# Unscreening of the local potential and of $D_{ij}$ in an ultrasoft pseudopotential

## Statement

An ultrasoft pseudopotential is constructed, in a reference configuration of the atom, from a local potential $V_{\rm loc}$, projectors $\beta_i$, coefficients $D_{ij}$ and augmentation functions $Q_{ij}(\mathbf r)$. Both $V_{\rm loc}$ and $D_{ij}$ are screened: they contain the Hartree and exchange-correlation potentials of the valence electrons of that configuration. The bare quantities that belong in the total energy are

$$V_{\rm loc}^{\rm ion}=V_{\rm loc}-V_{\rm H}[n_{\rm at}]-V_{\rm xc}[n_{\rm at}+n_{\rm core}],\tag{1}$$

$$D^{0}_{ij}=D_{ij}-\int V_{\rm loc}(r)\,Q_{ij}(\mathbf r)\,d^3r.\tag{2}$$

The potential under the integral in (2) is the screened one. In (1), $n_{\rm core}$ is the partial core density and $n_{\rm at}$ is the augmented valence density of the pseudo-orbitals $\phi_i$ with occupations $f_i$,

$$n_{\rm at}(\mathbf r)=\sum_i f_i\left[\phi_i(\mathbf r)^2+Q_{ii}(\mathbf r)\right].\tag{3}$$

At a valence density $n$ the bare quantities are rescreened according to

$$V_{\rm eff}[n]=V_{\rm loc}^{\rm ion}+V_{\rm H}[n]+V_{\rm xc}[n+n_{\rm core}],\qquad D_{ij}[n]=D^0_{ij}+\int V_{\rm eff}[n]\,Q_{ij}\,d^3r.\tag{4}$$

At $n=n_{\rm at}$ this returns $V_{\rm loc}$ and $D_{ij}$, and the occupied $\phi_i$ form a self-consistent solution whose eigenvalues are the reference energies $\varepsilon_i$. Equations (1) and (2) are the unique choice that returns both $V_{\rm loc}$ and $D_{ij}$.

## Premises and conventions

Hartree atomic units are used, $T=-\tfrac12\nabla^2$, and potentials are potential energies of an electron. The theory is nonrelativistic, spin-unpolarised Kohn–Sham theory with

$$V_{\rm H}[n](\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad E_{\rm H}[n]=\frac12\int V_{\rm H}[n]\,n\,d^3r,\qquad V_{\rm xc}[n]=\frac{\delta E_{\rm xc}}{\delta n}.$$

A subscript $c$ on an integral or a bracket restricts it to the sphere $r<r_c$.

**P1. Reference atom.** The real functions $\psi_i$ are regular at the origin and solve $(T+V_{\rm AE})\psi_i=\varepsilon_i\psi_i$ in a spherical all-electron potential. The index $i$ comprises the indices $l,m$ of a real spherical harmonic and a label for the reference energy. The occupied valence states are among the $\psi_i$ and are orthonormal. Their occupations are equal for all $m$ of a shell and add up to $N_v$. The remaining $\psi_i$ have $f_i=0$ and need not be bound.

**P2. Pseudo-quantities.** Each $\phi_i$ is real and regular, has the angular dependence of $\psi_i$, equals $\psi_i$ for $r\ge r_c$, and has a continuous gradient. The potential $V_{\rm loc}$ is spherical and equals $V_{\rm AE}$ for $r\ge r_c$.

**P3. Augmentation.** The real functions $Q_{ij}=Q_{ji}$ vanish for $r>r_c$, transform under rotations like $\psi_i\psi_j$, and have the integrals

$$q_{ij}=\int Q_{ij}\,d^3r=\langle\psi_i|\psi_j\rangle_c-\langle\phi_i|\phi_j\rangle_c.\tag{5}$$

The unsmoothed choice $Q_{ij}=\psi_i\psi_j-\phi_i\phi_j$ meets these conditions. Any smoothed form that meets them is admitted too.

**P4. Screened operators.** Define

$$\chi_i=(\varepsilon_i-T-V_{\rm loc})\phi_i,\quad B_{ij}=\langle\phi_i|\chi_j\rangle,\quad \beta_i=\sum_j(B^{-1})_{ji}\chi_j,\quad D_{ij}=B_{ij}+\varepsilon_jq_{ij},\tag{6}$$

$$H=T+V_{\rm loc}+\sum_{ij}D_{ij}|\beta_i\rangle\langle\beta_j|,\qquad S=1+\sum_{ij}q_{ij}|\beta_i\rangle\langle\beta_j|.\tag{7}$$

The matrix $B$ is taken to be invertible and $S$ to be positive definite.

**P5. Total energy.** For orbitals $u_a$ with occupations $f_a$ and $\langle u_a|S|u_b\rangle=\delta_{ab}$, the projector density matrix and the valence density are

$$\rho_{ij}=\sum_af_a\langle u_a|\beta_i\rangle\langle\beta_j|u_a\rangle,\qquad n=\sum_af_a|u_a|^2+\sum_{ij}\rho_{ij}Q_{ij},\tag{8}$$

and the energy is

$$E=\sum_af_a\langle u_a|T|u_a\rangle+\sum_{ij}\rho_{ij}D^0_{ij}+\int V_{\rm loc}^{\rm ion}\,n\,d^3r+E_{\rm H}[n]+E_{\rm xc}[n+n_{\rm core}].\tag{9}$$

Here $V_{\rm loc}^{\rm ion}$ and $D^0_{ij}$ are independent of the orbitals and are the unknowns to be found. The density $n_{\rm core}\ge0$ is fixed and spherical, and it does not enter $E_{\rm H}$. The same $E_{\rm xc}$, $n_{\rm core}$ and $Q_{ij}$ are used in unscreening and in rescreening.

## Proof

### Step 1. The screened operators reproduce the reference energies

For $r>r_c$, P1 and P2 give $\chi_i=(\varepsilon_i-T-V_{\rm AE})\psi_i=0$. The projectors therefore vanish outside the sphere, and their overlaps with the $\phi_i$ are finite for unbound reference functions as well. From (6),

$$\langle\phi_k|\beta_i\rangle=\sum_jB_{kj}(B^{-1})_{ji}=\delta_{ki},\qquad\sum_iB_{ik}\,\beta_i=\sum_j(B^{-1}B)_{jk}\,\chi_j=\chi_k.\tag{10}$$

Apply $H-\varepsilon_kS$ to $\phi_k$. The local part gives $-\chi_k$, and the first relation in (10) selects $j=k$ in the nonlocal part:

$$(H-\varepsilon_kS)\phi_k=-\chi_k+\sum_i(D_{ik}-\varepsilon_kq_{ik})\beta_i=-\chi_k+\sum_iB_{ik}\beta_i=0.\tag{11}$$

### Step 2. The coefficients are symmetric

By (6), $B_{ij}=\varepsilon_j\langle\phi_i|\phi_j\rangle_c-\langle\phi_i|T+V_{\rm loc}|\phi_j\rangle_c$. Adding $\varepsilon_jq_{ij}$ from (5) replaces the first term by $\varepsilon_j\langle\psi_i|\psi_j\rangle_c$, which equals $\langle\psi_i|T+V_{\rm AE}|\psi_j\rangle_c$ by P1. Now integrate the two kinetic terms by parts. Their surface terms cancel, because $\psi$ and $\phi$ agree in value and gradient at $r_c$. What remains is

$$D_{ij}=\Delta T_{ij}+\int_c\left(V_{\rm AE}\,\psi_i\psi_j-V_{\rm loc}\,\phi_i\phi_j\right)d^3r,\tag{12}$$

with $\Delta T_{ij}=\tfrac12\int_c(\nabla\psi_i\cdot\nabla\psi_j-\nabla\phi_i\cdot\nabla\phi_j)\,d^3r$. This is symmetric in $i$ and $j$, as is $q_{ij}$. Hence $H$ and $S$ are Hermitian.

### Step 3. The reference density is the augmented one

For occupied states, (10), (5) and the equality of $\phi_i$ and $\psi_i$ outside the sphere give

$$\langle\phi_i|S|\phi_j\rangle=\langle\phi_i|\phi_j\rangle+q_{ij}=\langle\psi_i|\psi_j\rangle=\delta_{ij}.\tag{13}$$

The occupied $\phi_i$ are thus admissible orbitals in P5. Inserting them in (8) and using (10) gives $\rho_{ij}=f_i\delta_{ij}$, so the density (8) becomes (3). It is spherical by P1 and P3, and by (13) it integrates to $N_v$. The part $\sum_if_i\phi_i^2$ by itself holds $N_v-\sum_if_iq_{ii}$ electrons.

### Step 4. The energy determines the rescreening rule

Vary $u_a^*$ with $u_a$ held fixed. From (8),

$$\delta\rho_{ij}=f_a\langle\delta u_a|\beta_i\rangle\langle\beta_j|u_a\rangle,\qquad\delta n=f_a\,\delta u_a^*\,u_a+\sum_{ij}\delta\rho_{ij}\,Q_{ij}.$$

The last three terms of (9) depend on the orbitals through $n$, and $n_{\rm core}$ is fixed. Their variation is therefore $\int V_{\rm eff}[n]\,\delta n\,d^3r$, with $V_{\rm eff}$ as in (4). Adding the variation of the first two terms gives

$$\delta E=f_a\langle\delta u_a|T+V_{\rm eff}[n]|u_a\rangle+\sum_{ij}\delta\rho_{ij}\left(D^0_{ij}+\int V_{\rm eff}[n]\,Q_{ij}\,d^3r\right).$$

The bracket is $D_{ij}[n]$ of (4). So $\delta E=f_a\langle\delta u_a|H[n]|u_a\rangle$, where

$$H[n]=T+V_{\rm eff}[n]+\sum_{ij}D_{ij}[n]\,|\beta_i\rangle\langle\beta_j|.\tag{14}$$

With Lagrange multipliers $\Lambda_{ab}$ for the constraints, stationarity requires $f_aH[n]u_a=\sum_b\Lambda_{ab}Su_b$. Orbitals that obey $H[n]u_a=\varepsilon_aSu_a$ at their own density satisfy this with $\Lambda_{ab}=f_a\varepsilon_a\delta_{ab}$.

### Step 5. Unscreening and rescreening

Require that the ingredients of (14) at $n=n_{\rm at}$ equal those of (7):

$$V_{\rm eff}[n_{\rm at}]=V_{\rm loc},\qquad D_{ij}[n_{\rm at}]=D_{ij}.$$

By (4), the first condition has the single solution (1). Once it holds, the second reads $D^0_{ij}+\int V_{\rm loc}Q_{ij}\,d^3r=D_{ij}$, whose single solution is (2). The screened potential appears in (2) because the whole of $V_{\rm eff}$, ionic part included, acts on the augmentation charge in Step 4.

Conversely, insert (1) and (2) in (4). At $n=n_{\rm at}$ the Hartree and exchange-correlation terms cancel, and then the two integrals over $Q_{ij}$ cancel, so that $H[n_{\rm at}]=H$. By (11), every reference function solves $H[n_{\rm at}]\phi_i=\varepsilon_iS\phi_i$. By Step 3, the occupied ones generate $n_{\rm at}$. They are therefore a self-consistent solution and a stationary point of (9), with eigenvalues $\varepsilon_i$. This proves the statement.

## Consequences

### The eigenvalue in terms of bare quantities

Write $n_i=\phi_i^2+Q_{ii}$ for the augmented density of one electron in an occupied state. Differentiate (9) with respect to $f_i$ at fixed orbitals in the reference configuration, and use (10), (11) and (13):

$$\frac{\partial E}{\partial f_i}=\langle\phi_i|T|\phi_i\rangle+D^0_{ii}+\int\left(V_{\rm loc}^{\rm ion}+V_{\rm H}[n_{\rm at}]+V_{\rm xc}[n_{\rm at}+n_{\rm core}]\right)n_i\,d^3r=\langle\phi_i|H|\phi_i\rangle=\varepsilon_i.\tag{15}$$

### Properties of the bare coefficients

Add a constant $C$ to $V_{\rm AE}$, $V_{\rm loc}$ and all $\varepsilon_i$. Then $\chi_i$, $B$ and $\beta_i$ are unchanged, while $D_{ij}$ and the integral in (2) each grow by $Cq_{ij}$. Hence $D^0_{ij}$ is independent of the energy zero.

For unsmoothed $Q_{ij}$, insert (12) in (2). The terms in $V_{\rm loc}\phi_i\phi_j$ cancel and leave

$$D^0_{ij}=\Delta T_{ij}+\int_c(V_{\rm AE}-V_{\rm loc})\,\psi_i\psi_j\,d^3r.\tag{16}$$

If $V_{\rm loc}^{\rm ion}$ were put under the integral in (2), rescreening at $n_{\rm at}$ would give $D_{ij}+\Delta_{ij}$, with

$$\Delta_{ij}=\int\left(V_{\rm H}[n_{\rm at}]+V_{\rm xc}[n_{\rm at}+n_{\rm core}]\right)Q_{ij}\,d^3r.\tag{17}$$

By (10), the expectation value in (15) would then be displaced by $\Delta_{ii}$.

### The tail of the ionic potential

By Newton's shell theorem, $rV_{\rm H}[n_{\rm at}]\to N_v$ as $r\to\infty$. Provided that $rV_{\rm xc}\to0$, (1) gives

$$\lim_{r\to\infty}rV_{\rm loc}^{\rm ion}=\lim_{r\to\infty}rV_{\rm loc}-N_v.\tag{18}$$

Leaving $Q_{ii}$ out of (3) would replace $N_v$ here by $N_v-\sum_if_iq_{ii}$.

Suppose further that the all-electron atom is self-consistent, with nuclear charge $Z$, core density $n_c$ and valence density $n_v=\sum_if_i\psi_i^2$:

$$V_{\rm AE}=-\frac Zr+V_{\rm H}[n_c+n_v]+V_{\rm xc}[n_c+n_v].$$

Let $V_{\rm xc}$ be a local function of the density, and let $n_{\rm core}=n_c$ for $r>r_c$. Outside the sphere $n_{\rm at}=n_v$, and by (5) the two densities hold the same charge inside it. Their Hartree potentials thus agree for $r>r_c$, where the exchange-correlation terms cancel as well. In that region $V_{\rm loc}^{\rm ion}=-Z/r+V_{\rm H}[n_c]$, the electrostatic potential of the nucleus and the core.

### The role of the partial core

At any density, eliminating the bare quantities from (4) gives $V_{\rm eff}[n]=V_{\rm loc}+\delta V$ and $D_{ij}[n]=D_{ij}+\int\delta V\,Q_{ij}\,d^3r$, where

$$\delta V=V_{\rm H}[n-n_{\rm at}]+V_{\rm xc}[n+n_{\rm core}]-V_{\rm xc}[n_{\rm at}+n_{\rm core}].\tag{19}$$

Take a spherical $\delta V$ and an occupied level that is nondegenerate within its $l,m$ channel. Since $S$ is fixed, the first-order eigenvalue equation is $(\delta H-\delta\varepsilon_iS)\phi_i+(H-\varepsilon_iS)\,\delta\phi_i=0$. Projection on $\phi_i$ removes the second term, by Step 2 and (11). With (10) and (13),

$$\delta\varepsilon_i=\int\delta V\,n_i\,d^3r.\tag{20}$$

The reference energies are thus returned for any $n_{\rm core}$, while their response to a change of density depends on it. For local exchange,

$$V_{\rm xc}[n]=-\left(\frac{3n}{\pi}\right)^{1/3},\qquad\frac{\partial V_{\rm xc}[n+n_{\rm core}]}{\partial n}=-\frac13\left(\frac3\pi\right)^{1/3}(n+n_{\rm core})^{-2/3}.\tag{21}$$

The partial core therefore reduces the magnitude of the exchange response wherever $n_{\rm core}>0$.

## Numerical illustration: a model of Fe $3d^7\,4s^1$

The shell occupations are $f_d=$ 7 and $f_s=$ 1, so $N_v=$ 8. The functional is the local exchange (21). All function shapes and parameters below are assumed, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Radius $r_c$ | 2 bohr |
| Reference energy $\varepsilon_s$ | −0.15 hartree |
| Reference energy $\varepsilon_d$ | −0.2 hartree |
| Augmentation charge $q_s$ | 0.05 |
| Augmentation charge $q_d$ | 0.5 |
| Depth $V_0$ of the screened potential | 1 hartree |
| Partial core charge $N_{\rm core}$ | 4 electrons |

**Screened data.** With $w=1-r^2/r_c^2$, take for $r<r_c$

$$V_{\rm loc}=-V_0w^2,\qquad Q_l=q_l\,g_l,\qquad n_{\rm core}=\frac{N_{\rm core}\,g_0}{4\pi},\qquad g_l=\frac{r^{2l}w^6}{\int_0^{r_c}r^{2l+2}w^6\,dr}.$$

All four vanish outside the sphere. There is one reference function $\phi_i=F_l(r)Y_{lm}$ for each $m$ of $l=0$ and $l=2$, and $Q_{ii}=Q_lY_{lm}^2$. The off-diagonal $Q_{ij}$, proportional to $Y_{lm}Y_{l'm'}$, integrate to zero against a spherical potential.

Outside the sphere, the decaying solution at energy $\varepsilon_l$ is $F_l=A_lk_l(\kappa_lr)$ with $\kappa_l=\sqrt{-2\varepsilon_l}$. The modified spherical Bessel functions are $k_0(z)=e^{-z}/z$, $k_1=(1+1/z)k_0$ and $k_{l+1}=k_{l-1}+(2l+1)k_l/z$. Inside, take

$$F_l=A_l\left(\frac r{r_c}\right)^l\left[k_l(z_l)+y\,k_{l+1}(z_l)+\tfrac12y^2k_{l+2}(z_l)\right],\qquad z_l=\kappa_lr_c,\quad y=\tfrac12z_lw,$$

which matches the outer function in value and in two derivatives. The constant $A_l$ is fixed by $\int_0^\infty F_l^2r^2dr=1-q_l$.

The proof drew three facts from the all-electron atom: $\chi_i$ vanishes outside the sphere, $D$ is symmetric, and (13) holds. The model has all three by construction. Positive $q_l$ make $S$ positive definite.

**Unscreening.** Summing (3) over $m$ gives $n_{\rm at}=\sum_lf_l(F_l^2+Q_l)/4\pi$. Of its electrons, 4.45 lie in the pseudo-orbitals and 3.55 in the augmentation functions. Equation (1) yields the following potentials, in hartree, with $r$ in bohr.

| $r$ | $V_{\rm loc}$ | $V_{\rm H}[n_{\rm at}]$ | $V_{\rm xc}[n_{\rm at}+n_{\rm core}]$ | $V_{\rm loc}^{\rm ion}$ |
|---|---|---|---|---|
| 1/2 | -0.8789 | 6.2585 | -1.0888 | -6.0487 |
| 1 | -0.5625 | 5.8842 | -0.9120 | -5.5347 |
| 2 | 0 | 3.8855 | -0.3446 | -3.5408 |
| 4 | 0 | 1.9979 | -0.0707 | -1.9272 |
| 8 | 0 | 1.0000 | -0.0087 | -0.9912 |

In the last row $rV_{\rm loc}^{\rm ion}=$ -7.93, and the limit (18) is $-8$. Without augmentation the limit would be -4.45.

The unscreening (1) is shown term by term in the figure, where $rV_{\rm loc}$, $-rV_{\rm H}[n_{\rm at}]$ and $-rV_{\rm xc}[n_{\rm at}+n_{\rm core}]$ add up to $rV_{\rm loc}^{\rm ion}$ for the $3d^7\,4s^1$ model with $N_{\rm core}=$ 4. The screened potential vanishes beyond $r_c=$ 2 bohr and the exchange term dies away, so the Hartree term alone carries the tail. It takes $rV_{\rm loc}^{\rm ion}$ to the limit $-N_v$ of (18), well below the limit that the pseudo-orbitals would give without augmentation.

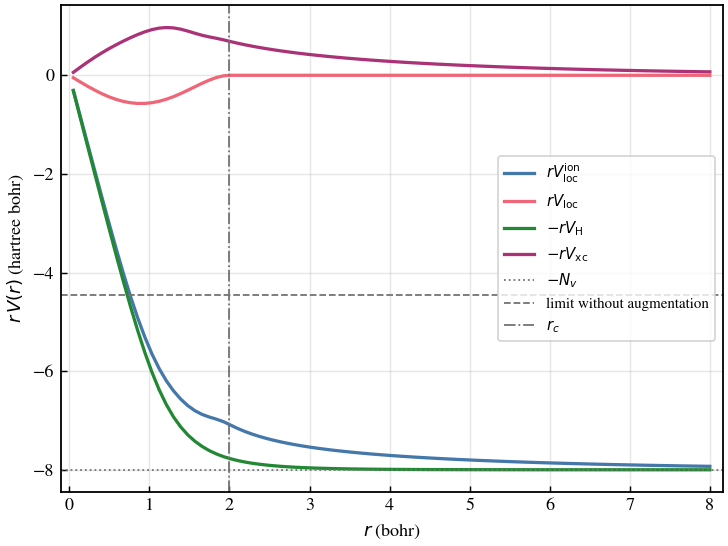

Equations (6) and (2) give the diagonal coefficients, in hartree.

| Quantity | $4s$ | $3d$ |
|---|---|---|
| $B_{ii}$ | -0.2036 | -1.0006 |
| $D_{ii}=B_{ii}+\varepsilon_iq_{ii}$ | -0.2111 | -1.1006 |
| $\int V_{\rm loc}Q_{ii}\,d^3r$ | -0.0347 | -0.2319 |
| $D^0_{ii}$ | -0.1764 | -0.8687 |

**Rescreening.** The terms of (15), in hartree, add up to the reference energies.

| Term | $4s$ | $3d$ |
|---|---|---|
| Kinetic | 0.3060 | 0.9841 |
| $D^0_{ii}$ | -0.1764 | -0.8687 |
| Ionic local potential | -4.2961 | -4.6883 |
| Hartree | 4.5974 | 5.0439 |
| Exchange | -0.5808 | -0.6710 |
| Sum | -0.1500 | -0.2000 |

With $V_{\rm loc}^{\rm ion}$ in place of $V_{\rm loc}$ in (2), the sums would be displaced by the amounts (17): 0.252 hartree for $4s$ and 2.388 hartree for $3d$.

**Response.** Remove one $3d$ electron at fixed orbitals, equally from all $m$. In the first-order shift (20) of the $3d$ level, the Hartree term contributes -0.6377 hartree. The exchange term contributes 0.0221 hartree with the partial core, and 0.0269 hartree when $n_{\rm core}=0$ in both unscreening and rescreening. The two pseudopotentials return the same $\varepsilon_s$ and $\varepsilon_d$ in $3d^7\,4s^1$, and the one with the partial core has the smaller exchange response, as (21) requires.